\section*{Optical torque on a birefringent plate and on an absorbing sphere}

\subsection*{1. Conventions and statement}

Units are SI. Fields are $\mathrm{Re}(\mathbf E\,e^{-i\omega t})$, the incident light travels along $+z$, $\lambda$ is the vacuum wavelength and $k_0=\omega/c=2\pi/\lambda$. All media are linear and non-magnetic. The body sits in a transparent isotropic liquid of index $n_m$, permittivity $\varepsilon_h=\varepsilon_0n_m^2$ and wave number $k=n_mk_0$. A plane wave in the liquid has the intensity $I=\tfrac12\varepsilon_0cn_m|\mathbf E|^2$. Torques are $z$ components, averaged over an optical cycle, and a positive torque turns $x$ towards $y$. The body is at rest unless a rotation is stated.

The circular unit vectors and the degree of circular polarisation $s$ of a transverse field are
\begin{equation}
\mathbf e_\pm=\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad
s=\frac{2\,\mathrm{Im}(E_x^*E_y)}{|\mathbf E|^2},\qquad
\mathbf E^*\times\mathbf E=is|\mathbf E|^2\hat{\mathbf z}.
\label{eq:conv}
\end{equation}
The field $\mathbf e_+$ turns from $x$ towards $y$ and has $s=+1$. ``Circular light'' below means $\mathbf e_+$.

Two results are to be derived. The first concerns a lossless, reflection-free plate of thickness $d$, with ordinary and extraordinary indices $n_o$ and $n_e$ and with its optic axis in its plane. Circular light of power $P$ at normal incidence exerts on it the torque
\begin{equation}
\tau=\frac P\omega(1-\cos\delta)\le\frac{2P}\omega,\qquad
\delta=\frac{2\pi d\,(n_o-n_e)}\lambda .
\label{eq:plate}
\end{equation}
The second concerns an isotropic sphere of absorption cross-section $\sigma_{\rm abs}$. A circular plane wave exerts on it, about its centre, the torque
\begin{equation}
\tau=\frac{\sigma_{\rm abs}I}\omega .
\label{eq:sphere}
\end{equation}

\subsection*{2. The plate: a two-state model}

\paragraph{Premises.} The light occupies one spatial mode with two polarisations. The whole beam crosses the plate, without absorption, reflection or diffraction. The plate is a plane rotor: its optic axis makes the angle $\theta$ with $x$, and its angular momentum is $L=-i\hbar\,\partial_\theta$, with eigenstates $|N\rangle\propto e^{iN\theta}$ for integer $N$. The angle does not change during the passage of one photon.

\paragraph{Scattering matrix.} Let $X,Y,Z$ be the Pauli matrices in the basis $(\mathbf e_+,\mathbf e_-)$. Turning a field by $\theta$ multiplies $\mathbf e_\pm$ by $e^{\mp i\theta}$. The rotation operator is therefore $e^{-i\theta Z}$, and the angular momentum of the photon is $\hbar Z$.

The field component along the optic axis gains the phase $k_0n_ed$, and the component across it gains $k_0n_od$. With the mean phase removed, the two factors are $e^{-i\delta/2}$ and $e^{+i\delta/2}$. For $\theta=0$ the two directions are $\hat{\mathbf x}$ and $\hat{\mathbf y}$, the eigenvectors of $X$ with eigenvalues $+1$ and $-1$, so the plate acts as $e^{-i\delta X/2}$. For any orientation,
\begin{equation}
U(\theta)=e^{-i\theta Z}e^{-i\delta X/2}e^{i\theta Z}
=\begin{pmatrix}\cos\frac\delta2&-ie^{-2i\theta}\sin\frac\delta2\\[2pt]
-ie^{2i\theta}\sin\frac\delta2&\cos\frac\delta2\end{pmatrix}.
\label{eq:U}
\end{equation}
Differentiation gives $-i\,\partial_\theta U=UZ-ZU$. This says that $U$ commutes with $L+\hbar Z$: the total angular momentum is conserved.

\paragraph{Solution.} The factor $e^{2i\theta}$ raises $N$ by two. The states $|N,+\rangle$ and $|N+2,-\rangle$, both of total angular momentum $(N+1)\hbar$, thus form a closed pair, and
\begin{equation}
U|N,+\rangle=\cos\tfrac\delta2\,|N,+\rangle-i\sin\tfrac\delta2\,|N+2,-\rangle .
\label{eq:pair}
\end{equation}
With probability $\cos^2(\delta/2)$ the photon keeps its polarisation and transfers nothing. With probability $\sin^2(\delta/2)$ it is reversed and gives the plate $2\hbar$. Photons arrive at the rate $P/\hbar\omega$, so the mean torque is
\begin{equation}
\tau=\frac P{\hbar\omega}\,2\hbar\sin^2\frac\delta2=\frac P\omega(1-\cos\delta).
\label{eq:count}
\end{equation}
This is Eq.~\eqref{eq:plate}. It contains neither $\hbar$ nor $\theta$, and it is even in $\delta$. A quarter-wave plate ($\delta=\pi/2$) feels $P/\omega$. A half-wave plate ($\delta=\pi$) reverses every photon and feels the maximum $2P/\omega$. A full-wave plate ($\delta=2\pi$) feels no torque.

\paragraph{Other polarisations.} The operator of the angular momentum given to the plate by one photon is $U^\dagger LU-L=\hbar K$, with
\begin{equation}
K=Z-U^\dagger ZU=(1-\cos\delta)\,Z+\sin\delta\,(X\sin2\theta-Y\cos2\theta).
\label{eq:K}
\end{equation}
The Pauli matrices anticommute, so $K^2=(1-\cos\delta)^2+\sin^2\delta=4\sin^2(\delta/2)$. Hence $|\tau|\le(2P/\omega)|\sin(\delta/2)|$, and no polarisation exceeds the maximum in Eq.~\eqref{eq:plate}.

The ellipse $\hat{\mathbf x}\cos\chi+i\hat{\mathbf y}\sin\chi$ has $\langle X\rangle=\cos2\chi$, $\langle Y\rangle=0$ and $\langle Z\rangle=s=\sin2\chi$. For it
\begin{equation}
\tau=\frac P\omega\left[\sin2\chi\,(1-\cos\delta)+\cos2\chi\,\sin\delta\,\sin2\theta\right].
\label{eq:ellipse}
\end{equation}
The first term spins the plate. The second averages to zero over $\theta$ and aligns it: in linear light ($\chi=0$) with $\sin\delta>0$, the stable orientation has the optic axis perpendicular to the field.

\paragraph{Energy.} Let the plate turn, $\theta=\Omega t$, with Eq.~\eqref{eq:U} valid at each instant. The reversed amplitude then varies as $e^{2i\Omega t}e^{-i\omega t}$ and has the frequency $\omega-2\Omega$. Each reversed photon loses the energy $2\hbar\Omega$. By Eq.~\eqref{eq:count} the beam loses the power $\tau\Omega$, which is the work done on the plate per unit time.

\subsection*{3. The plate: Maxwell's equations with reflection}

\paragraph{Premises.} A lossless slab with bare faces fills $0<z<d$. A circular plane wave falls on it normally, and $P$ is the power incident on the area considered. The problem is uniform in $x$ and $y$, so the force density points along $z$ and has no moment about that axis. The torque density is that on the induced dipoles, $\tfrac12\mathrm{Re}(\boldsymbol\Pi^*\times\mathbf E)_z$, where $\boldsymbol\Pi$ is the dielectric polarisation.

\paragraph{Flux of angular momentum.} Take $x$ along the optic axis and write $E_e=E_x$, $E_o=E_y$. In the slab $\Pi_j=\varepsilon_0(n_j^2-1)E_j$ and $E_j''+k_0^2n_j^2E_j=0$ for $j=e,o$, with primes denoting $z$ derivatives. The two wave equations turn the torque density into a derivative:
\begin{equation}
\frac{\varepsilon_0}2(n_e^2-n_o^2)\,\mathrm{Re}(E_e^*E_o)=-M',\qquad
M=-\frac{\varepsilon_0}{2k_0^2}\,\mathrm{Re}\left(E_e^*E_o'-E_e^{*\prime}E_o\right).
\label{eq:density}
\end{equation}
Both $E_j$ and $E_j'$ are continuous at the faces, and so is $M$. The torque per area is $M(0)-M(d)$ and may be evaluated in the liquid. There $E_j=f_je^{ikz}+b_je^{-ikz}$. The cross terms between the two directions cancel in $M$, leaving
\begin{equation}
M=\frac{\varepsilon_0n_m}{k_0}\left[\mathrm{Im}(f_e^*f_o)-\mathrm{Im}(b_e^*b_o)\right].
\label{eq:flux}
\end{equation}
A forward wave thus carries $M=sI/\omega$. This is $s\hbar$ per photon whatever the value of $n_m$, in agreement with the assignment $\hbar Z$ of Section~2.

\paragraph{Torque.} Let $t_j$ and $r_j$ be the amplitude coefficients of transmission and reflection. Put $\nu_j=n_j/n_m$ and $\beta_j=k_0n_jd$. For unit incident amplitude the field in the slab that joins a pure outgoing wave at $z=d$ is
\begin{equation}
E_j=t_j\left[\cos k_0n_j(z-d)+\frac i{\nu_j}\sin k_0n_j(z-d)\right].
\label{eq:inside}
\end{equation}
The conditions $E_j=1+r_j$ and $E_j'=ik(1-r_j)$ at $z=0$ give
\begin{equation}
t_j=\frac1{\cos\beta_j-\frac i2(\nu_j+\nu_j^{-1})\sin\beta_j},\qquad
r_j=\frac i2(\nu_j-\nu_j^{-1})\,t_j\sin\beta_j ,
\label{eq:airy}
\end{equation}
with $|t_j|^2+|r_j|^2=1$. For circular light Eq.~\eqref{eq:flux} yields $M(0)=(I/\omega)[1-\mathrm{Re}(r_e^*r_o)]$ and $M(d)=(I/\omega)\,\mathrm{Re}(t_e^*t_o)$. Therefore
\begin{equation}
\tau=\frac P\omega\left[1-\mathrm{Re}(t_e^*t_o+r_e^*r_o)\right]
=\frac P{2\omega}\left(|t_e-t_o|^2+|r_e-r_o|^2\right).
\label{eq:slab}
\end{equation}

\paragraph{Comparison.} The pairs $(t_e,r_e)$ and $(t_o,r_o)$ are unit vectors, and the real part of their scalar product replaces $\cos\delta$. The Cauchy--Schwarz inequality gives $0\le\tau\le2P/\omega$, so the bound of the two-state model survives reflection. Equation~\eqref{eq:slab} reduces to Eq.~\eqref{eq:plate} when $r_j=0$ and $t_j=e^{i\beta_j}$, since $\beta_o-\beta_e=\delta$. By Eq.~\eqref{eq:airy} this happens in the limit $\nu_j\to1$ at fixed phases. It also happens at any index contrast when both $\beta_j$ are multiples of $\pi$.

\subsection*{4. Numbers for a model microcrystal}

Take $\lambda=1064$~nm and $P=100$~mW. The model crystal has the assumed indices $n_o=1.65$ and $n_e=1.50$, and the model liquid has the assumed index $n_m=1.33$. The torque scale is $P/\omega=56.5$~pN\,$\mu$m. The thinnest half-wave plate has
\begin{equation}
d_{1/2}=\frac\lambda{2(n_o-n_e)}=3.55\ \mu\mathrm m .
\end{equation}
The table gives the torque in pN\,$\mu$m. Its fourth row is the half-wave plate.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ ($\mu$m) & $\delta/\pi$ & two states, Eq.~\eqref{eq:count} & bare slab, Eq.~\eqref{eq:slab}\\
\hline
1.00 & 0.282 & 20.7 & 21.5\\
2.00 & 0.564 & 67.8 & 68.2\\
3.00 & 0.846 & 106.5 & 104.6\\
3.55 & 1.000 & 113.0 & 113.0\\
5.00 & 1.410 & 72.3 & 71.9\\
\hline
\end{tabular}
\end{center}

Reflection raises the torque in the first row and lowers it in the third. The largest difference among these rows is $0.034\,P/\omega$. At $d_{1/2}$ the assumed indices give $\beta_o=11\pi$ and $\beta_e=10\pi$. The bare slab then reflects nothing, and both columns reach $2P/\omega$.

The thickness $d$ is varied continuously in the figure, which shows the torque of both models at $P=100$~mW and $\lambda=1064$~nm, with the same indices as in the table. Reflection adds only a small ripple to the two-state curve $(P/\omega)(1-\cos\delta)$ and never lifts the torque above $2P/\omega$. Both curves reach this bound at $d_{1/2}=3.55$~$\mu$m and return to zero for the full-wave plate, at $d=7.09$~$\mu$m.

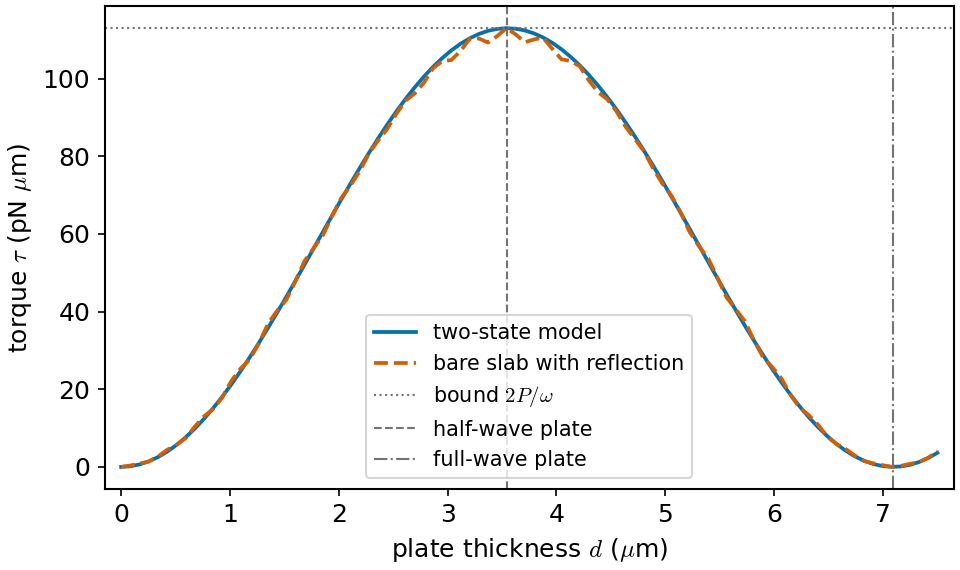

Let the liquid oppose rotation with the torque $-\gamma\Omega$, with an assumed drag coefficient $\gamma=10$~pN\,$\mu$m\,s. The model half-wave plate then settles at $\Omega=2P/(\omega\gamma)=11.3$~rad/s. Its transmitted light is lowered in frequency by $2\Omega/2\pi=3.60$~Hz.

\subsection*{5. The sphere: one rotating dipole}

\paragraph{Premises.} The sphere, of radius $a$ and relative permittivity $\varepsilon_s$ with $\mathrm{Im}\,\varepsilon_s\ge0$, is replaced by a point dipole $\mathbf p$ at its fixed centre. The dipole responds to the local field with the electrostatic polarisability of a sphere:
\begin{equation}
\mathbf p=\varepsilon_h\alpha_0\mathbf E_{\rm loc},\qquad
\alpha_0=4\pi a^3\,\frac{\nu^2-1}{\nu^2+2},\qquad \nu^2=\frac{\varepsilon_s}{n_m^2}.
\label{eq:alpha0}
\end{equation}
Because $\alpha_0$ is a scalar, circular light drives a single mode, $\mathbf p\propto\mathbf e_+$. The local field is the incident field $\mathbf E_0$ plus the radiation reaction of the dipole.

\paragraph{Radiation reaction.} At distance $R$ the radial and tangential fields of an oscillating dipole are
\begin{equation}
E_R=\frac{2p_R}{4\pi\varepsilon_h}\left(\frac1{R^3}-\frac{ik}{R^2}\right)e^{ikR},\qquad
\mathbf E_\perp=\frac{\mathbf p_\perp}{4\pi\varepsilon_h}\left(\frac{k^2}R+\frac{ik}{R^2}-\frac1{R^3}\right)e^{ikR},
\label{eq:dipfield}
\end{equation}
and the magnetic field has no radial component. The model counts the part in phase with $\mathbf p$ as included in $\alpha_0$. The part in quadrature has the same finite limit for both components as $R\to0$:
\begin{equation}
\mathbf E_{\rm rr}=\frac{ig}{\varepsilon_h}\,\mathbf p,\qquad g=\frac{k^3}{6\pi}.
\end{equation}
Inserting $\mathbf E_{\rm loc}=\mathbf E_0+\mathbf E_{\rm rr}$ in Eq.~\eqref{eq:alpha0} solves the model:
\begin{equation}
\mathbf p=\varepsilon_h\alpha\mathbf E_0,\qquad \alpha=\frac{\alpha_0}{1-ig\alpha_0}.
\label{eq:alpha}
\end{equation}

\paragraph{Torque and power.} Each of the fields $\mathbf E_0$, $\mathbf E_{\rm rr}$ and $\mathbf E_{\rm loc}$ has the form $w\mathbf p$ with a complex scalar $w$. By Eq.~\eqref{eq:conv} such a field delivers to the dipole the power $W$ and the torque
\begin{equation}
\begin{aligned}
W&=\tfrac12\mathrm{Re}(i\omega\,\mathbf p^*\cdot w\mathbf p)=-\tfrac12\omega|\mathbf p|^2\,\mathrm{Im}\,w,\\
\tau&=\tfrac12\mathrm{Re}(\mathbf p^*\times w\mathbf p)_z=-\tfrac12s|\mathbf p|^2\,\mathrm{Im}\,w=\frac{sW}\omega .
\end{aligned}
\label{eq:lemma}
\end{equation}
The incident field has $w=1/\varepsilon_h\alpha$ and delivers $\sigma_{\rm ext}I$. The radiation reaction has $w=ig/\varepsilon_h$ and removes $\sigma_{\rm sca}I$. The remainder $\sigma_{\rm abs}I$ is absorbed. With Eq.~\eqref{eq:alpha},
\begin{equation}
\sigma_{\rm ext}=k\,\mathrm{Im}\,\alpha,\qquad
\sigma_{\rm sca}=kg|\alpha|^2,\qquad
\sigma_{\rm abs}=\sigma_{\rm ext}-\sigma_{\rm sca}=\frac{k\,\mathrm{Im}\,\alpha_0}{|1-ig\alpha_0|^2}.
\label{eq:cross}
\end{equation}
The two torques add to
\begin{equation}
\tau=\frac{sI}\omega(\sigma_{\rm ext}-\sigma_{\rm sca})=\frac{s\,\sigma_{\rm abs}I}\omega ,
\label{eq:diptorque}
\end{equation}
which is Eq.~\eqref{eq:sphere} for $s=1$. For real, nonzero $\alpha_0$ the dipole still lags behind the incident field, since $\mathrm{Im}\,\alpha=g|\alpha|^2>0$. The incident field then exerts a torque, and the radiation reaction cancels it.

\paragraph{The scattered light.} For $\mathbf p=p_0\mathbf e_+$, in polar angles $\vartheta,\varphi$, the components are $p_R=p_0e^{i\varphi}\sin\vartheta/\sqrt2$ and $p_\varphi=ip_0e^{i\varphi}/\sqrt2$. The Maxwell stress tensor of the field \eqref{eq:dipfield} gives the outward flux of angular momentum per solid angle,
\begin{equation}
-R^3\sin\vartheta\;\frac{\varepsilon_h}2\,\mathrm{Re}(E_R^*E_\varphi)=\frac{k^3|p_0|^2}{32\pi^2\varepsilon_h}\sin^2\vartheta ,
\end{equation}
at every radius. Its integral over directions is $k^3|p_0|^2/(12\pi\varepsilon_h)=\sigma_{\rm sca}I/\omega$. The scattered light thus carries away $\hbar$ per photon, the amount that the radiation reaction takes from the dipole.

\subsection*{6. The sphere: all multipoles}

\paragraph{Channels.} Now let the homogeneous sphere have any radius. Expand the field outside in incoming and outgoing vector spherical waves, electric and magnetic, of order $l\ge1$ and azimuthal index $m$. In a transparent medium the multipole theorem holds: the powers of these waves add, and each carries a flux of $z$ angular momentum equal to $m/\omega$ times its power.

A rotation about $z$ changes the circular plane wave by the factor $e^{-i\theta}$, so all its partial waves have $m=1$. Its multipole expansion puts the incoming power $\pi(2l+1)I/2k^2$ into each of the two channels of order $l$. The symmetry of the sphere forbids mixing of channels. Each outgoing amplitude is therefore its value without the sphere times a number $S_l^{\rm E}$ or $S_l^{\rm M}$.

Each channel loses the fraction $1-|S|^2$ of its power. Since $m=1$ both before and after, it loses the same fraction of its angular momentum. Summation gives
\begin{equation}
\sigma_{\rm abs}=\frac\pi{2k^2}\sum_{l\ge1}(2l+1)\left(2-|S_l^{\rm E}|^2-|S_l^{\rm M}|^2\right),\qquad
\tau=\frac{\sigma_{\rm abs}I}\omega .
\label{eq:mie}
\end{equation}
Equation~\eqref{eq:sphere} thus holds at any radius.

\paragraph{Closed form.} Put $x=ka$, and let $\psi_l(u)=uj_l(u)$ and $\xi_l(u)=uh_l^{(1)}(u)$ be the Riccati--Bessel functions. Primes now denote derivatives with respect to the argument. Continuity of the tangential fields at the surface gives Mie's solution,
\begin{equation}
S_l=-\frac{\xi_l^{*\prime}(x)-G_l\,\xi_l^*(x)}{\xi_l'(x)-G_l\,\xi_l(x)},\qquad
G_l^{\rm E}=\frac{\psi_l'(\nu x)}{\nu\,\psi_l(\nu x)},\qquad G_l^{\rm M}=\nu^2G_l^{\rm E}.
\end{equation}
With the Wronskian $\mathrm{Im}(\xi_l^*\xi_l')=1$ it follows that
\begin{equation}
1-|S_l|^2=\frac{-4\,\mathrm{Im}\,G_l}{|\xi_l'(x)-G_l\,\xi_l(x)|^2}.
\label{eq:loss}
\end{equation}
For real $\varepsilon_s$ every $G_l$ is real, so $|S_l|=1$ and the torque vanishes, however strong the scattering.

\paragraph{Comparison.} The dipole result \eqref{eq:cross} has the form of the electric $l=1$ term of Eq.~\eqref{eq:mie}:
\begin{equation}
\sigma_{\rm abs}=\frac{3\pi}{2k^2}\left(1-|S|^2\right),\qquad S=\frac{1+ig\alpha_0}{1-ig\alpha_0}.
\end{equation}
The torque on one dipole mode is therefore at most $3\pi I/(2k^2\omega)$, reached at $g\alpha_0=i$. For $x\to0$ at fixed $\nu^2\ne-2$, one has $G_1^{\rm E}\to2/(\nu^2x)$ and $\xi_1\to-i/x$. Equation~\eqref{eq:loss} then gives for this channel $12\pi ka^3\,\mathrm{Im}\,\nu^2/|\nu^2+2|^2=k\,\mathrm{Im}\,\alpha_0$, the same leading term as Eq.~\eqref{eq:cross}.

\subsection*{7. Numbers for a model sphere}

Keep the wavelength and the liquid of Section~4. Take $a=50$~nm, $I=10$~mW/$\mu$m$^2$ and an assumed permittivity $\varepsilon_s=4+0.04\,i$. The size parameter is $x=0.393$. The dipole model gives
\begin{equation}
\sigma_{\rm ext}=89.7\ \mathrm{nm}^2,\qquad
\sigma_{\rm sca}=43.6\ \mathrm{nm}^2,\qquad
\sigma_{\rm abs}=46.1\ \mathrm{nm}^2 .
\end{equation}
The incident field exerts $0.507$~pN\,nm, and the radiation reaction takes back $0.246$~pN\,nm. The net torque is $0.260$~pN\,nm. With $\mathrm{Im}\,\varepsilon_s$ set to zero, the two contributions both have the magnitude $0.246$~pN\,nm and cancel.

In Eq.~\eqref{eq:mie} the electric dipole channel contributes $47.9$~nm$^2$ to $\sigma_{\rm abs}$ and the magnetic dipole channel $1.46$~nm$^2$. The two channels with $l=2$ add $0.64$~nm$^2$, and those with $l=3$ add $0.0035$~nm$^2$. The sum through $l=3$ is $50.0$~nm$^2$, for a torque of $0.282$~pN\,nm. This is $8.6$\,\% above the dipole model. The difference lies in $\sigma_{\rm abs}$, because both descriptions give the ratio $1/\omega$ of torque to absorbed power.

\subsection*{8. One balance for both bodies}

Let light arrive with $m=1$, let the power $P_{\rm abs}$ be absorbed, and let the power $P_m$ leave with angular momentum $m\hbar$ per photon about $+z$. For a body at rest the incoming power is $P_{\rm abs}+\sum_mP_m$. Incoming minus outgoing angular momentum is then
\begin{equation}
\tau=\frac1\omega\Big[P_{\rm abs}+\sum_m(1-m)P_m\Big].
\label{eq:balance}
\end{equation}
The lossless plate has $P_{\rm abs}=0$, and its optic axis couples $m=1$ to $m=-1$. The reversed power is $P_{-1}=P\sin^2(\delta/2)$ in the two-state model and $P_{-1}=\tfrac14P\,(|t_e-t_o|^2+|r_e-r_o|^2)$ for the bare slab. In both cases $\tau=2P_{-1}/\omega\le2P/\omega$. The isotropic sphere leaves all outgoing light at $m=1$, so the sum in Eq.~\eqref{eq:balance} vanishes and $\tau=P_{\rm abs}/\omega=\sigma_{\rm abs}I/\omega$.